Dear colleague,

When two inspectors classify sites in an extreme-ultraviolet (EUV) resist pattern as bridged or unbridged, their kappa depends on the fraction of sites that are bridged, even if neither inspector changes. I derive this dependence twice, first from the table of joint calls and then from the variance components of a single call. After that I set out what each route assumes and put numbers to a model inspection.

\section*{Definitions and statement}

Let a site be a fixed length of the space between two neighbouring resist lines, and call it bridged if resist joins the two lines there. Draw one site at random from the population under inspection. Write $D=1$ if it is bridged and $D=0$ if it is not, and let $v=\Pr(D=1)$ be the defect fraction, or prevalence, with $0<v<1$. An inspector is a person or an automatic classifier that returns a call $X_i$, equal to 1 for ``bridged'' and 0 for ``unbridged''; the index $i=1,2$ labels the inspector. All probabilities below are those of the population, so kappa is a parameter of that population and no sampling error enters.

I use four premises.
\begin{description}
\item[P1.] Each site is in one of the two states, and inspection does not change its state.
\item[P2.] The inspectors are identical: both have sensitivity $\mathrm{Se}=\Pr(X_i=1\mid D=1)$ and specificity $\mathrm{Sp}=\Pr(X_i=0\mid D=0)$.
\item[P3.] The inspectors are conditionally independent: $X_1$ and $X_2$ are independent among the bridged sites, and also among the unbridged sites.
\item[P4.] When $v$ is varied, $\mathrm{Se}$ and $\mathrm{Sp}$ stay fixed.
\end{description}
To shorten the algebra, write
\begin{equation}
s=\mathrm{Se},\qquad f=1-\mathrm{Sp},\qquad J=s-f=\mathrm{Se}+\mathrm{Sp}-1 .
\end{equation}
Here $f$ is the probability of a false call on an unbridged site, and $J$ is Youden's index. By the law of total probability, each inspector calls a bridge at the rate
\begin{equation}\label{eq:q}
q=vs+(1-v)f=f+vJ .
\end{equation}
I require $0<q<1$, which excludes an inspector who gives the same call on every site.

Cohen's kappa compares the probability of agreement, $p_o=\Pr(X_1=X_2)$, with the probability $p_e$ that two independent calls with the same call rates would agree:
\begin{equation}\label{eq:def}
\kappa=\frac{p_o-p_e}{1-p_e},\qquad p_e=q^2+(1-q)^2 .
\end{equation}
The statement to be proved is that, under P1 to P3,
\begin{equation}\label{eq:main}
\kappa=\frac{v(1-v)(\mathrm{Se}+\mathrm{Sp}-1)^2}{q(1-q)} ,
\end{equation}
and that, with P4 added and $0<\mathrm{Sp}<1$, kappa tends to zero as $v$ tends to zero.

\section*{First route: the table of joint calls}

Let $P_{xy}=\Pr(X_1=x,\,X_2=y)$. Premise P3 gives the probability of each pair of calls within one class of sites as a product, and P2 supplies the factors. Adding the bridged and unbridged classes with weights $v$ and $1-v$ gives the four cells:
\begin{equation}\label{eq:cells}
\begin{aligned}
P_{11}&=vs^2+(1-v)f^2,\\
P_{10}=P_{01}&=vs(1-s)+(1-v)f(1-f),\\
P_{00}&=v(1-s)^2+(1-v)(1-f)^2 .
\end{aligned}
\end{equation}
Since $s^2+s(1-s)=s$, and likewise for $f$, the margins are $P_{11}+P_{10}=q$ and $P_{00}+P_{01}=1-q$, and the four cells sum to one. The denominator of kappa is
\begin{equation}\label{eq:den}
1-p_e=1-q^2-(1-q)^2=2q(1-q).
\end{equation}

The inspectors agree in the two diagonal cells, so the numerator is
\begin{equation}
p_o-p_e=\bigl[P_{11}-q^2\bigr]+\bigl[P_{00}-(1-q)^2\bigr].
\end{equation}
In the first bracket, multiply $P_{11}$ by the sum of all four cells and write $q^2$ as the product of a row sum and a column sum:
\begin{equation}\label{eq:bracket}
\begin{aligned}
P_{11}-q^2&=P_{11}(P_{11}+P_{10}+P_{01}+P_{00})\\
&\quad-(P_{11}+P_{10})(P_{11}+P_{01})\\
&=P_{11}P_{00}-P_{10}P_{01}.
\end{aligned}
\end{equation}
This is the determinant of the $2\times2$ matrix $P$ of the cells. Exchanging the labels 0 and 1 turns the first bracket into the second and leaves the determinant unchanged. Hence $p_o-p_e=2\det P$, and with \eqref{eq:den}
\begin{equation}\label{eq:kdet}
\kappa=\frac{\det P}{q(1-q)} .
\end{equation}

To evaluate the determinant, collect the response of one inspector in a matrix $M$ with entries $M_{dx}=\Pr(X_i=x\mid D=d)$, and the weights of the two classes in a diagonal matrix $V$. With rows and columns in the order 0, 1,
\begin{equation}
M=\begin{pmatrix}1-f&f\\1-s&s\end{pmatrix},\qquad
V=\begin{pmatrix}1-v&0\\0&v\end{pmatrix}.
\end{equation}
The cells \eqref{eq:cells} are $P_{xy}=\sum_d M_{dx}V_{dd}M_{dy}$, which is the matrix product $P=M^{\mathsf T}VM$. The determinant of a product is the product of the determinants. Here $\det V=v(1-v)$ and $\det M=(1-f)s-f(1-s)=J$, so
\begin{equation}\label{eq:detP}
\det P=v(1-v)J^2 .
\end{equation}
Inserting this in \eqref{eq:kdet} proves \eqref{eq:main}. Each inspector contributes one factor of $J$, and the population contributes the factor $v(1-v)$.

For the limit, use \eqref{eq:q} to display all of the dependence on $v$:
\begin{equation}\label{eq:explicit}
\kappa=\frac{v(1-v)J^2}{(f+vJ)(1-f-vJ)} .
\end{equation}
If $0<f<1$, the denominator tends to the positive number $f(1-f)$ while the numerator tends to zero. Therefore
\begin{equation}\label{eq:slope}
\lim_{v\to0}\kappa=0,\qquad
\lim_{v\to0}\frac{\kappa}{v}=\frac{J^2}{\mathrm{Sp}(1-\mathrm{Sp})} .
\end{equation}
At either end of the range of specificity the denominator of \eqref{eq:explicit} has a factor $v$ of its own, which cancels the one in the numerator. For $\mathrm{Sp}=1$ and $s>0$,
\begin{equation}
\kappa=\frac{(1-v)s}{1-vs}\longrightarrow s .
\end{equation}
For $\mathrm{Sp}=0$ and $s<1$ the same expression holds with $s$ replaced by $1-s$, and the limit is $1-s$. Both ends must therefore be excluded from the statement that kappa vanishes.

The table also gives kappa a meaning in terms of repeated calls. Using $P_{01}=q-P_{11}$, together with \eqref{eq:bracket} and \eqref{eq:kdet},
\begin{equation}
\begin{aligned}
&\Pr(X_2=1\mid X_1=1)-\Pr(X_2=1\mid X_1=0)\\
&\qquad=\frac{P_{11}}{q}-\frac{q-P_{11}}{1-q}
=\frac{P_{11}-q^2}{q(1-q)}=\kappa .
\end{aligned}
\end{equation}
Kappa is thus the difference between the second inspector's call rates on the sites that the first flagged and on those that the first passed. The share of real bridges is $vs/q$ among the flagged sites and $v(1-s)/(1-q)$ among the passed sites. For $0<f<1$ both shares tend to zero with $v$. The second inspector's call rate then tends to $f$ in both groups, and the difference disappears.

\section*{Second route: variance components}

This route starts again from the definition \eqref{eq:def} and uses none of the cells. Write $E$ for the expectation, and call two random variables orthogonal if the expectation of their product is zero. The mean square of a sum of mutually orthogonal variables is the sum of their mean squares, because every cross term vanishes.

The first step is to express kappa through mean squares. As the calls are 0 or 1, the quantity $(X_1-X_2)^2$ is 1 when the inspectors disagree and 0 when they agree, so its expectation is $1-p_o$. Now draw a second site from the same population, independently of the first, and let $X_2'$ be the second inspector's call on it, made independently of everything at the first site. The calls $X_1$ and $X_2'$ are independent and each has rate $q$, so they disagree with probability $1-p_e$. The definition \eqref{eq:def} gives $1-\kappa=(1-p_o)/(1-p_e)$, and hence
\begin{equation}\label{eq:ratio}
1-\kappa=\frac{E\bigl[(X_1-X_2)^2\bigr]}{E\bigl[(X_1-X_2')^2\bigr]} .
\end{equation}
The numerator compares two calls on one site, and the denominator compares calls on two independently drawn sites.

The second step is to split a call into a part fixed by the site and a remainder. By P2 the conditional mean of $X_i$ is $f$ for $D=0$ and $s$ for $D=1$. By P1 these are all the values of $D$, so the conditional mean is the linear function $f+JD$, which equals $q+J(D-v)$. Define the residual $e_i$ by
\begin{equation}\label{eq:split}
X_i=q+J(D-v)+e_i .
\end{equation}
By construction $E[e_i\mid D]=0$. Averaging first at fixed $D$ and then over $D$ shows that $e_i$ has mean zero and is orthogonal to every function of $D$, including $D-v$. At fixed $D$ the residual $e_i$ is a function of $X_i$ alone, so P3 makes the two residuals independent at fixed $D$. It follows that they are orthogonal to each other:
\begin{equation}\label{eq:orth}
E[e_1e_2]=E\bigl[\,E[e_1\mid D]\;E[e_2\mid D]\,\bigr]=0 .
\end{equation}

The third step is to find the mean squares of the two random parts of \eqref{eq:split}. A variable that takes the values 0 and 1 equals its own square, so if its mean is $m$ its variance is $m(1-m)$. Applied to $D$, this gives the variance component between the two classes of sites,
\begin{equation}\label{eq:B}
B=E\bigl[J^2(D-v)^2\bigr]=v(1-v)J^2 .
\end{equation}
Applied to $X_i$ within each class, it gives the conditional variances $s(1-s)$ and $f(1-f)$. Their weighted mean is the component within classes:
\begin{equation}\label{eq:W}
W=E[e_i^2]=vs(1-s)+(1-v)f(1-f).
\end{equation}
Applied to $X_i$ over the whole population, it gives the variance $q(1-q)$. The two random parts of \eqref{eq:split} are orthogonal, so
\begin{equation}\label{eq:total}
q(1-q)=B+W .
\end{equation}

The last step is to evaluate \eqref{eq:ratio}. On a single site the part fixed by the site cancels, leaving $X_1-X_2=e_1-e_2$. By \eqref{eq:orth} the mean square of this difference is $2W$. On two sites, with primes marking the second,
\begin{equation}
X_1-X_2'=J(D-v)-J(D'-v)+e_1-e_2' .
\end{equation}
Two terms that belong to the same site are orthogonal, as shown above. Two terms that belong to different sites are independent and have mean zero, so they are orthogonal too. The mean square is therefore $2B+2W$, and \eqref{eq:ratio} becomes $1-\kappa=W/(B+W)$, or
\begin{equation}\label{eq:icc}
\kappa=\frac{B}{B+W}=\frac{v(1-v)J^2}{q(1-q)} .
\end{equation}
This proves \eqref{eq:main} a second time. It identifies kappa as the share of the variance of a call that is due to the true state of the site. Since neither component is negative, $0\le\kappa\le1$ under P1 to P3.

On this route the limit follows from an inequality. If $J=0$, then $B=0$ and kappa is zero at every prevalence. Otherwise divide \eqref{eq:W} by \eqref{eq:B} to obtain
\begin{equation}\label{eq:recip}
\frac1\kappa=1+\frac{1}{J^2}\left[\frac{s(1-s)}{1-v}+\frac{f(1-f)}{v}\right].
\end{equation}
The first term in the bracket is not negative, so dropping it cannot raise $1/\kappa$. Thus, at every prevalence,
\begin{equation}\label{eq:bound}
0\le\kappa\le\frac{v}{v+v_c},\qquad v_c=\frac{f(1-f)}{J^2} .
\end{equation}
For $0<\mathrm{Sp}<1$ the constant $v_c$ is positive, and the upper bound forces kappa to zero as $v\to0$. It also shows that kappa is below $1/2$ whenever $v<v_c$. In terms of the components, $B$ vanishes with $v$ while $W$ tends to $f(1-f)$: the variation between sites disappears and the scatter of the false calls remains.

Equation \eqref{eq:recip} also locates the largest kappa that these inspectors can reach. Put $a=\sqrt{s(1-s)}$ and $b=\sqrt{f(1-f)}$, and take both to be positive. Then
\begin{equation}
\frac{a^2}{1-v}+\frac{b^2}{v}=(a+b)^2+\frac{[va-(1-v)b]^2}{v(1-v)} ,
\end{equation}
as you can verify by multiplying through by $v(1-v)$, which turns both sides into $va^2+(1-v)b^2$. The last term is not negative and has a single zero, so kappa has its maximum at
\begin{equation}\label{eq:max}
v_*=\frac{b}{a+b},\qquad \kappa_{\max}=\frac{J^2}{J^2+(a+b)^2} .
\end{equation}

\section*{What each route assumes}

\paragraph{Common premises.}
Both routes use two true states, two possible calls, a common pair $\mathrm{Se}$, $\mathrm{Sp}$, and $0<q<1$. Neither requires neighbouring sites on a wafer to be independent. The first route concerns one randomly drawn site, and the independence of the two sites in the second route is a property of the drawing. Clustering of bridges therefore leaves \eqref{eq:main} intact as long as P1 to P3 hold. Suppose you pool wafers with different defect fractions, and the premises hold on each wafer with the same $s$ and $f$. The cells \eqref{eq:cells} are linear in $v$, so the pooled kappa is \eqref{eq:main} evaluated at the mean defect fraction, with each wafer weighted by its share of the sites.

Neither route needs P4 for the formula at one prevalence, and both use it for the limit. To see its role, keep $s>0$ fixed but let the false-call probability fall with the prevalence, as $f=\lambda v$ with a constant $\lambda>0$. Then $q/v\to s+\lambda$ and $J\to s$, so that $\kappa\to s^2/(s+\lambda)$. This limit is positive although the specificity is below 1 at every $v$.

\paragraph{The first route.}
Here P3 enters through the cells \eqref{eq:cells}, from which the factorisation of $P$ follows. The identity $p_o-p_e=2\det P$ does not need P3: the expansion \eqref{eq:bracket} holds for any $2\times2$ table of probabilities once $q^2$ is replaced by the product of the two call rates. The route therefore extends to unequal inspectors. Give them response matrices $M_1$ and $M_2$, indices $J_1$ and $J_2$, and call rates $q_1$ and $q_2$. Then $P=M_1^{\mathsf T}VM_2$ and $p_e=q_1q_2+(1-q_1)(1-q_2)$, so that
\begin{equation}\label{eq:unequal}
\kappa=\frac{2v(1-v)J_1J_2}{q_1(1-q_2)+q_2(1-q_1)} .
\end{equation}
If both specificities lie strictly between 0 and 1, this denominator has a positive limit as $v\to0$, and kappa again vanishes. The equality of the inspectors in P2 thus fixes the form of \eqref{eq:main}, but the collapse at low prevalence does not depend on it.

\paragraph{The second route.}
Here P3 enters at a single point, the orthogonality \eqref{eq:orth}. Let $c_d$ be the covariance of $X_1$ and $X_2$ among the sites with $D=d$. Without P3,
\begin{equation}
E[e_1e_2]=C,\qquad C=vc_1+(1-v)c_0 .
\end{equation}
The mean square on one site becomes $2W-2C$, while that on two sites is still $2B+2W$. Equation \eqref{eq:ratio} then gives
\begin{equation}\label{eq:corr}
\kappa=\frac{B+C}{B+W}=\frac{v(1-v)J^2+vc_1+(1-v)c_0}{q(1-q)} .
\end{equation}
Given P1 and P2, the condition $C=0$ is therefore necessary and sufficient for \eqref{eq:main}.

To compare this condition with P3, consider the table of calls within class $d$. Its margins are fixed by P2, so it equals the product table with $c_d$ added to each diagonal cell and subtracted from each off-diagonal cell. Hence P3 is equivalent to $c_0=c_1=0$. Averaging over the two classes adds $C$ to each diagonal cell of \eqref{eq:cells} and subtracts it from each off-diagonal cell. At one prevalence both routes therefore need only $C=0$, which is weaker than P3, since covariances of opposite sign can cancel in $C$. If $c_0$ and $c_1$ are independent of $v$, however, $C$ is linear in $v$, and its vanishing at two different prevalences forces both to be zero. Over a range of prevalences the condition $C=0$ is then equivalent to P3.

With $c_0$ and $c_1$ fixed and $0<f<1$, the limit of \eqref{eq:corr} is
\begin{equation}\label{eq:plateau}
\lim_{v\to0}\kappa=\frac{c_0}{f(1-f)} ,
\end{equation}
which is the correlation coefficient of the two calls on unbridged sites. The vanishing of kappa thus rests on independence among the unbridged sites, whatever the covariance among the bridged ones.

Such a covariance can arise without any communication between the inspectors. Suppose each site has a further attribute $Z$, such as the appearance of its image, and that the calls are independent at fixed $D$ and $Z$, with a common call probability $\pi(D,Z)$. Within class $d$ the mean of $X_1X_2$ is the mean of $\pi^2$, and the mean of either call is the mean of $\pi$, so
\begin{equation}\label{eq:hidden}
c_d=\operatorname{Var}\bigl[\pi(D,Z)\mid D=d\bigr]\ge0 .
\end{equation}
In this model the covariances cannot cancel, and both routes require all sites of a class to have the same call probability. At the opposite extreme, two copies of one deterministic classifier reading the same image give $X_1=X_2$. Then $C=W$ and $\kappa=1$ at every prevalence, however many of the calls are wrong.

\section*{A model bridge inspection}

Take two model inspectors that obey P1 to P4, with an assumed sensitivity of 0.95 and an assumed specificity of 0.99. The numbers that follow belong to this model. Its index is $J=0.94$, and the prevalence scale in \eqref{eq:bound} is $v_c=0.0112$. By \eqref{eq:max}, kappa reaches its maximum of 0.898 at $v_*=0.313$. The table runs from a qualification set enriched in bridges to a population in which bridges are rare, with $p_o=1-2W$ and $p_e=1-2q(1-q)$.

\begin{center}
\begin{tabular}{lllll}
\hline
$v$ & $q$ & $p_o$ & $p_e$ & $\kappa$\\
\hline
0.5 & 0.48000 & 0.94260 & 0.50080 & 0.8850\\
0.1 & 0.10400 & 0.97268 & 0.81363 & 0.8534\\
0.01 & 0.01940 & 0.97945 & 0.96195 & 0.4598\\
0.001 & 0.01094 & 0.98012 & 0.97836 & 0.0816\\
0.0001 & 0.01009 & 0.98019 & 0.98002 & 0.0088\\
\hline
\end{tabular}
\end{center}

From the first row to the last, the probability of agreement rises while kappa falls from 0.885 to 0.0088. The inspectors are the same in every row, so a difference in kappa between your qualification set and your production wafers is not by itself evidence that the inspection has changed. In the last row, real bridges make up 0.94\% of the sites that one inspector flags.

A required kappa can be converted into a required specificity at a stated prevalence. Let the target be $k$, with $0<k<1$, and put $r=(1-k)/k$. Multiplying \eqref{eq:recip} by $vJ^2$ shows that $\kappa\ge k$ is equivalent to
\begin{equation}
G(f)=vr(s-f)^2-f(1-f)-\frac{vs(1-s)}{1-v}\ge0 .
\end{equation}
The function $G$ is a convex quadratic in $f$, and $G(s)<0$ for $0<s<1$. If $G(0)>0$, inspectors with $J>0$ therefore meet the target when $f$ does not exceed the smaller root of $G$. For $k=0.7$, $v=0.0001$ and the model sensitivity, $G(0)$ is positive and the root corresponds to 33.9 false calls per million unbridged sites. The model's false-call probability would have to fall by a factor of 295.

Finally, relax P3 in the manner of \eqref{eq:hidden}, keeping the same sensitivity and specificity. Assume that a fraction $h=0.005$ of the unbridged sites resemble bridges, and that each inspector flags these with an assumed probability $u=0.9$. The remaining unbridged sites are flagged with probability $g=(f-hu)/(1-h)=0.00553$, which preserves $f$. All bridged sites keep the call probability $s$, so $c_1=0$. Among the unbridged sites the call probability takes two values, and its variance is
\begin{equation}
c_0=h(1-h)(u-g)^2=0.00398 .
\end{equation}
At $v=0.0001$, equation \eqref{eq:corr} now gives $\kappa=0.407$ in place of 0.0088, and the limit \eqref{eq:plateau} is 0.402. Each inspector misses as many bridges and makes as many false calls as before; the increase comes from their making false calls on the same sites. The new value exceeds the bound \eqref{eq:bound}, which is 0.00885 at this prevalence. By \eqref{eq:corr}, if your two inspectors satisfy P1 and P2 and their population kappa exceeds that bound, then $C>0$: their errors are positively correlated within at least one class of sites.

Kappa is plotted against the prevalence on a logarithmic axis, with $\mathrm{Se}=0.95$ and $\mathrm{Sp}=0.99$ held fixed. For conditionally independent inspectors it stays under the bound \eqref{eq:bound} and follows it towards zero as $v$ falls below $v_c=0.0112$. When a fraction $h=0.005$ of the unbridged sites resemble bridges and are flagged with probability $u=0.9$, kappa is almost unchanged at high prevalence, but it crosses the bound as $v$ falls and levels off at 0.402.

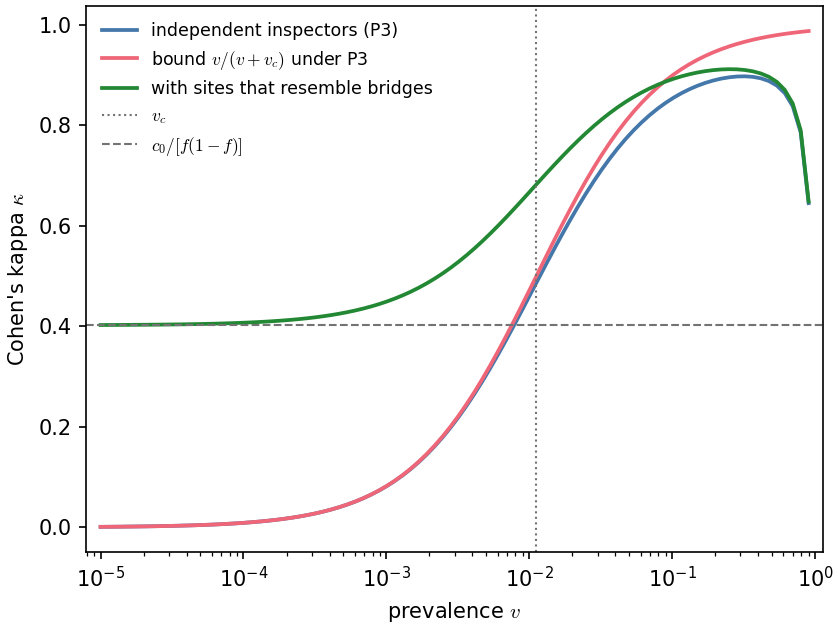

With best regards,

Your colleague in theory